\section*{Worked problem: Lambertian light trapping in a near-infrared pixel}

\subsection*{Problem}

A back-illuminated near-infrared imager has a model silicon layer of thickness $d=$ 10 $\mu$m and is operated at a vacuum wavelength $\lambda=$ 1000 nm. At this wavelength the layer is described by two assumed parameters: a refractive index $n=$ 3.6 and an absorption coefficient $\alpha=$ 60 cm$^{-1}$. The coefficient refers to power: over a path $s$ the power of a ray falls by the factor $e^{-\alpha s}$. The medium in front of the layer is air, with index 1.

The optical model has these premises.

\begin{enumerate}
\item Light is treated as rays. Powers are added, and interference is left out of the model.
\item The front surface carries an ideal randomising texture. Light from every external direction enters completely and is spread inside the silicon with the same radiance in all directions of the hemisphere. Light that reaches this surface from inside and does not escape is spread again in the same way. The texture is lossless, linear and reciprocal.
\item The rear surface is a flat, lossless mirror.
\item The pixel is bounded by vertical, lossless, specular side walls of zero thickness. They keep the light within its pixel.
\item Each absorbed photon gives one collected electron.
\end{enumerate}

The pixel is a square of side $a=$ 5 $\mu$m. It receives an irradiance $E=$ 0.01 W/m$^2$ during an exposure $\tau=$ 1 ms.

\begin{enumerate}
\item[(a)] Derive the absorbed fraction $A$ of the incident light for weak absorption, and evaluate it.
\item[(b)] Find the mean path of light in the layer in the limit of vanishing absorption, and the path enhancement relative to one perpendicular pass. Compare this with the enhancement of absorption at the stated $\alpha$.
\item[(c)] Compare the signal and the shot-noise-limited signal-to-noise ratio with those of a flat reference pixel. The reference has the same thickness and mirror, and a flat front that transmits perpendicular light completely in both directions.
\item[(d)] Find the thickness at which the textured pixel absorbs a fraction 0.8 of the light.
\item[(e)] Test the weak-absorption formula by following the light from one pass to the next.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Step 1: the probability of escape through the front}

Let $\theta$ be the angle between a ray and the surface normal. Let $f_{\mathrm{in}}$ be the radiance produced in the silicon per unit of irradiance from outside. By premise 2 it is the same for all internal directions, and all the power enters. Therefore
\begin{equation}
f_{\mathrm{in}}\int_{\text{hemisphere}}\cos\theta\,d\Omega
=\pi f_{\mathrm{in}}=1,
\qquad
f_{\mathrm{in}}=\frac{1}{\pi}.
\end{equation}

For the reverse direction, let $f_{\mathrm{out}}$ be the radiance produced in air per unit of irradiance from inside. Reciprocity between media of indices 1 and $n$, averaged over polarisation, gives
\begin{equation}
f_{\mathrm{out}}=\frac{f_{\mathrm{in}}}{n^2}=\frac{1}{\pi n^2}.
\end{equation}

Integration over the external hemisphere gives the probability $p$ that light arriving at the front from inside escapes:
\begin{equation}
p=\int_{\text{hemisphere}} f_{\mathrm{out}}\cos\theta\,d\Omega
=\frac{1}{n^2}.
\label{eq:escape}
\end{equation}

This result does not depend on the internal direction of arrival. The same number follows from the escape cone of a flat interface, whose half-angle $\theta_c$ obeys $\sin\theta_c=1/n$. The fraction of a Lambertian flux that lies within the cone is
\begin{equation}
\int_0^{\theta_c}2\sin\theta\cos\theta\,d\theta
=\sin^2\theta_c=\frac{1}{n^2}.
\end{equation}

For the assumed index, $p=$ 0.0772. The remaining fraction, 0.923, is sent back into the layer at each arrival.

\subsubsection*{Step 2: the power balance}

When absorption is weak, the radiance in the layer is represented by a single value $L$, the same at all positions and in all directions. Its unit is W m$^{-2}$ sr$^{-1}$. Two powers per unit area follow from it.

A volume element absorbs the power $\alpha L\,d\Omega$ per unit volume from the rays in $d\Omega$. Integration over the full sphere and over the thickness gives
\begin{equation}
\Phi_{\mathrm{abs}}=\alpha d\int_{\text{sphere}}L\,d\Omega=4\pi L\,\alpha d .
\end{equation}

The flux arriving at the front from inside is the hemispherical integral of $L\cos\theta$, which is $\pi L$. A fraction $p$ of it escapes:
\begin{equation}
\Phi_{\mathrm{esc}}=\pi L\,p=\frac{\pi L}{n^2}.
\end{equation}

The mirror and the side walls are lossless, and entry is complete. In the steady state the incident power per unit area is therefore the sum $\Phi_{\mathrm{abs}}+\Phi_{\mathrm{esc}}$. The absorbed fraction is
\begin{equation}
A=\frac{\Phi_{\mathrm{abs}}}{\Phi_{\mathrm{abs}}+\Phi_{\mathrm{esc}}}
=\frac{4\alpha d}{4\alpha d+1/n^2}
=\frac{\alpha d}{\alpha d+\dfrac{1}{4n^2}} .
\label{eq:main}
\end{equation}

The radiance has cancelled. What remains is a competition between absorption, measured by $\alpha d$, and escape, measured by $1/(4n^2)$.

\subsubsection*{Step 3: numbers for part (a)}

The optical depth of one perpendicular pass is
\begin{equation}
\alpha d=(60\ \mathrm{cm^{-1}})\,(0.00100\ \mathrm{cm})
=0.0600.
\end{equation}

The escape term is
\begin{equation}
\frac{1}{4n^2}=\frac{1}{4\,(3.6)^2}=0.0193.
\end{equation}

Both quantities are dimensionless, so they can be added in Eq.~\eqref{eq:main}:
\begin{equation}
A=\frac{0.0600}{0.0600+0.0193}=0.757.
\end{equation}

The model pixel absorbs 75.7\% of the incident light. The other 24.3\% leaves through the front.

The response of this result to the inputs follows by differentiation of Eq.~\eqref{eq:main}:
\begin{equation}
\frac{\alpha}{A}\frac{\partial A}{\partial\alpha}
=\frac{d}{A}\frac{\partial A}{\partial d}
=1-A .
\end{equation}
A small relative change in $\alpha$ or $d$ thus appears in $A$ multiplied by 0.243. This factor also tells how an error in the assumed $\alpha$ is passed on to the absorbed fraction.

\subsubsection*{Step 4: path enhancement, part (b)}

Now let the absorption vanish and follow the light until it escapes. One round trip leads from the front to the mirror and back. A ray at angle $\theta$ covers the length $2d/\cos\theta$ on this trip. Reflection at a vertical side wall reverses a horizontal component of the direction and leaves $\theta$ unchanged, so the length of the trip is unchanged too.

With $u=\cos\theta$, the Lambertian flux has the normalised weight $2u\,du$ for $0<u<1$. The mean length of a round trip is
\begin{equation}
\ell_1=\int_0^1 2u\,\frac{2d}{u}\,du=4d .
\end{equation}

One factor of 2 comes from the mirror and the other from the mean obliquity of the rays.

At the end of each round trip the light escapes with probability $p$, independently of its direction. The mean number of round trips is
\begin{equation}
\bar N=\sum_{k=1}^{\infty}k\,p\,(1-p)^{k-1}=\frac{1}{p}=n^2 .
\end{equation}

Each new trip starts with a freshly randomised direction. The mean total path is therefore the product
\begin{equation}
\bar\ell=\bar N\,\ell_1=4n^2d .
\end{equation}

Relative to one perpendicular pass of length $d$, the path enhancement is $4n^2=$ 51.8. For the stated thickness,
\begin{equation}
\bar\ell=51.8\times 10\ \mu\mathrm{m}
=518\ \mu\mathrm{m}.
\end{equation}

Equation~\eqref{eq:main} contains the same limit: for $\alpha d\to0$ it becomes $A\to4n^2\alpha d=\alpha\bar\ell$. At finite absorption, division of $A$ by $\alpha d$ gives
\begin{equation}
\frac{A}{\alpha d}=\frac{4n^2}{1+4n^2\alpha d}
=12.6.
\end{equation}

This is smaller than $4n^2$ because part of the light is absorbed before it can complete the long path. The factor $4n^2$ describes the limit of vanishing absorption; the absorbed fraction at the stated $\alpha$ has to be taken from Eq.~\eqref{eq:main}.

\subsubsection*{Step 5: signal and shot noise, part (c)}

The energy of one photon is
\begin{equation}
E_{\mathrm{ph}}=\frac{hc}{\lambda}=1.24\ \mathrm{eV}.
\end{equation}

The energy that falls on the pixel during the exposure is $Ea^2\tau=$ 1560 eV. The mean number of incident photons is
\begin{equation}
N_{\mathrm{ph}}=\frac{E a^2\tau}{E_{\mathrm{ph}}}
=1259.
\end{equation}

In the flat reference pixel, perpendicular light passes through the layer, returns from the mirror and leaves through the front. Its path is $2d$, so its absorbed fraction is
\begin{equation}
A_{\mathrm{flat}}=1-e^{-2\alpha d}=0.113.
\label{eq:flat}
\end{equation}

With one collected electron per absorbed photon, the mean signals are
\begin{align}
S_{\mathrm{text}}&=A\,N_{\mathrm{ph}}=952\ \text{electrons},\\
S_{\mathrm{flat}}&=A_{\mathrm{flat}}\,N_{\mathrm{ph}}=142\ \text{electrons}.
\end{align}

The texture raises the signal by the factor 6.69.

Let the photon arrivals be Poisson distributed, and let each photon be absorbed independently of the others. The number of absorbed photons is then Poisson distributed as well, with variance equal to its mean $S$. With shot noise as the sole noise source in the model, the signal-to-noise ratio is $S/\sqrt S=\sqrt S$. This gives 30.9 for the textured pixel and 11.9 for the flat one. The ratio improves by the square root of the signal gain, a factor of 2.59.

The gain can also be expressed as silicon thickness. A flat pixel absorbs the fraction $A$ when its thickness $d_{\mathrm{eq}}$ satisfies $1-e^{-2\alpha d_{\mathrm{eq}}}=A$. Hence
\begin{equation}
d_{\mathrm{eq}}=-\frac{\ln(1-A)}{2\alpha}
=118\ \mu\mathrm{m}.
\end{equation}

\subsubsection*{Step 6: thickness for a target absorption, part (d)}

Solving Eq.~\eqref{eq:main} for the thickness takes two lines. Multiplication by the denominator gives $A\,\alpha d+A/(4n^2)=\alpha d$. Collecting the terms in $d$ gives
\begin{equation}
d=\frac{1}{4n^2\alpha}\,\frac{A}{1-A}.
\label{eq:thickness}
\end{equation}

The prefactor is a length, 3.22 $\mu$m for the assumed $n$ and $\alpha$. It is the thickness at which half of the light is absorbed. For the target $A=$ 0.8,
\begin{equation}
d=3.22\ \mu\mathrm{m}\times
\frac{0.8}{1-0.8}
=12.9\ \mu\mathrm{m}.
\end{equation}

\subsubsection*{Step 7: test by successive round trips, part (e)}

The balance in Step 2 used one radiance for the whole layer. Premises 1 to 4 also permit a calculation without that simplification. Let $t$ be the fraction of a freshly randomised flux that survives one round trip. Weighting the attenuation of each ray with $2u\,du$ gives
\begin{equation}
t=\int_0^1 2u\,e^{-2\alpha d/u}\,du .
\label{eq:t}
\end{equation}

Of the power that starts a round trip, $1-t$ is absorbed, $tp$ escapes and $t(1-p)$ starts the next trip. Summing the absorbed parts gives
\begin{equation}
A_{\mathrm{ray}}=(1-t)\sum_{k=0}^{\infty}\left[t(1-p)\right]^k
=\frac{1-t}{1-t+tp}.
\end{equation}

Division of numerator and denominator by $t$, with $p=1/n^2$, leads to
\begin{equation}
A_{\mathrm{ray}}=\frac{q}{q+1/n^2},
\qquad q=\frac{1-t}{t}.
\label{eq:ray}
\end{equation}

This has the form of Eq.~\eqref{eq:main}, with $q$ in place of $4\alpha d$. For $\alpha d\to0$, the exponential in Eq.~\eqref{eq:t} can be expanded under the integral in the leading order, which gives $1-t\to4\alpha d$ and $t\to1$. Then $q/(4\alpha d)\to1$, and the weak-absorption formula is recovered.

The thickness $d$ is varied in the plot of the absorbed fractions from Eqs.~\eqref{eq:main}, \eqref{eq:ray} and \eqref{eq:flat}, with $n=$ 3.6 and $\alpha=$ 60 cm$^{-1}$ held fixed. The two results for the textured pixel stay close together over the whole range. The flat pixel lies below both and needs a much thicker layer to reach the same absorbed fraction.

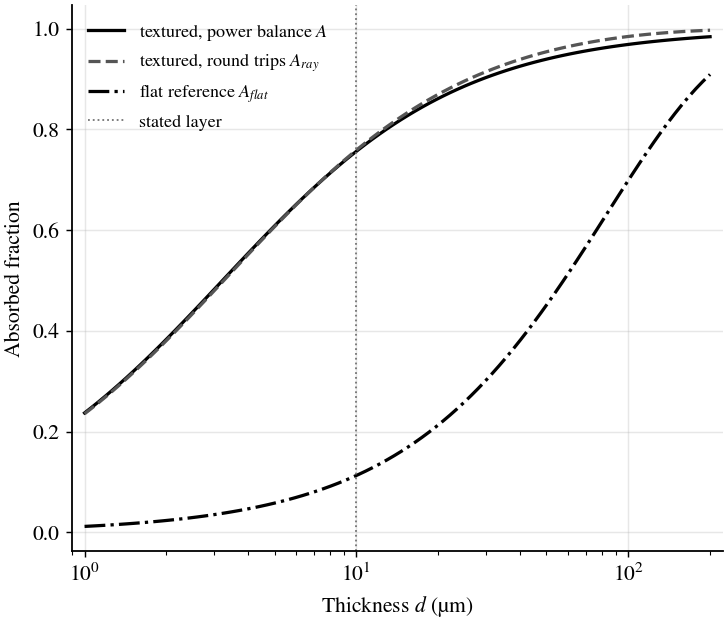

For the stated layer, the integral gives $t=$ 0.804. Therefore $q=$ 0.243, to be compared with $4\alpha d=$ 0.240. The absorbed fraction becomes
\begin{equation}
A_{\mathrm{ray}}=0.759.
\end{equation}

It differs from the balance result by 0.32\% of the latter. The following table repeats the comparison for three thicknesses, with the same assumed $n$ and $\alpha$.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ ($\mu$m) & $A_{\mathrm{flat}}$, Eq.~\eqref{eq:flat} & $A$, Eq.~\eqref{eq:main} & $A_{\mathrm{ray}}$, Eq.~\eqref{eq:ray}\\
\hline
5 & 0.0582 & 0.609 & 0.607\\
10 & 0.113 & 0.757 & 0.759\\
20 & 0.213 & 0.862 & 0.870\\
\hline
\end{tabular}
\end{center}

\subsection*{Results}

\begin{enumerate}
\item[(a)] The absorbed fraction is $A=\alpha d/[\alpha d+1/(4n^2)]=$ 0.757.
\item[(b)] The mean path without absorption is 518 $\mu$m, an enhancement of $4n^2=$ 51.8. At the stated $\alpha$, the absorbed fraction is 12.6 times $\alpha d$.
\item[(c)] The signal is 952 electrons instead of 142, and the shot-noise-limited signal-to-noise ratio is 30.9 instead of 11.9.
\item[(d)] An absorbed fraction of 0.8 requires a thickness of 12.9 $\mu$m.
\item[(e)] The sum over round trips gives an absorbed fraction of 0.759.
\end{enumerate}

These values belong to the model layer with the assumed $n$ and $\alpha$ and to the five premises of the problem.